An Edwards-Wilkinson line on a chain of unit spacing can be simulated with an explicit step: in each interval $\Delta t$, the height $h_j$ gains $\nu\Delta t\,(h_{j+1}+h_{j-1}-2h_j)$ plus a random kick of variance $2D\Delta t$. Here $\nu=1.3$ is the tension coefficient and $D=0.7$ sets the noise, both dimensionless. A wave with phase change $q$ per site relaxes at the rate $\lambda=2\nu(1-\cos q)$, so one step multiplies its amplitude by $f=1-\lambda\Delta t$ and then adds the kick. The wave's variance $S$ becomes stationary when the loss balances the gain:

$$S=\frac{2D\Delta t}{1-f^2}.$$

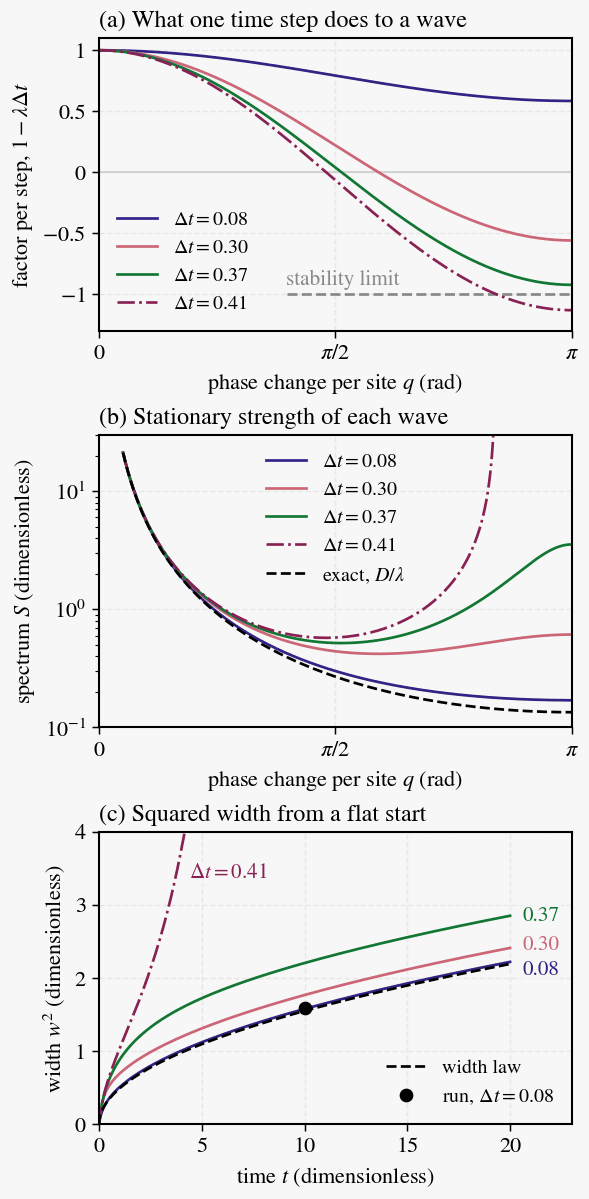

Only $f^2$ enters, and this links the upper two panels. Follow the salmon curve in (a) to its zero, then go straight down to (b): at the same $q$ its spectrum has its minimum. A wave with $f=0$ forgets everything at each step and retains only the latest kick, so its variance is $2D\Delta t=0.42$. No wave can have less. To the right of the zero, $f$ is negative: the wave overshoots and changes sign at every step, but its memory lengthens again, and old kicks accumulate. The spectrum therefore turns upward, whereas the exact one keeps falling.

The stability condition $|f|<1$ guarantees only that this accumulation ends. The green curve in (a) stays above the limit for every $q$, yet at $q=\pi$ its spectrum in (b) is about 26 times the exact value. For $\Delta t=0.41$ the limit is crossed, and the spectrum diverges at the crossing; waves further to the right have no stationary state.

What does this do to a measured roughness? Averaging the excess of $S$ over all $q$ gives the shift in the squared width once the short waves have settled:

$$\delta w^2=\frac{D\Delta t}{2\sqrt{1-2\nu\Delta t}}.$$

It amounts to 0.22 for $\Delta t=0.30$ and 0.66 for $\Delta t=0.37$: a step longer by less than a quarter triples the error. The square root vanishes at $\Delta t=1/(2\nu)\approx0.385$, the stability limit.

In (c), the gap between the green curve and the dashed continuum law, $w^2\propto\sqrt t$, opens early and then stays nearly constant. The long waves, which carry the later growth, have $\lambda\Delta t\ll1$ and are treated almost correctly. A constant offset nevertheless spoils a power-law fit. Read the green curve at $t=10$ and $t=20$ and form $\ln(w^2_{20}/w^2_{10})/\ln 2$: the apparent exponent is below 0.4, although the law has $1/2$. The difference $w^2_{20}-w^2_{10}$, by contrast, is almost free of the error. A stable step can thus give the right growth and the wrong exponent; halving $\Delta t$ and repeating the fit exposes it.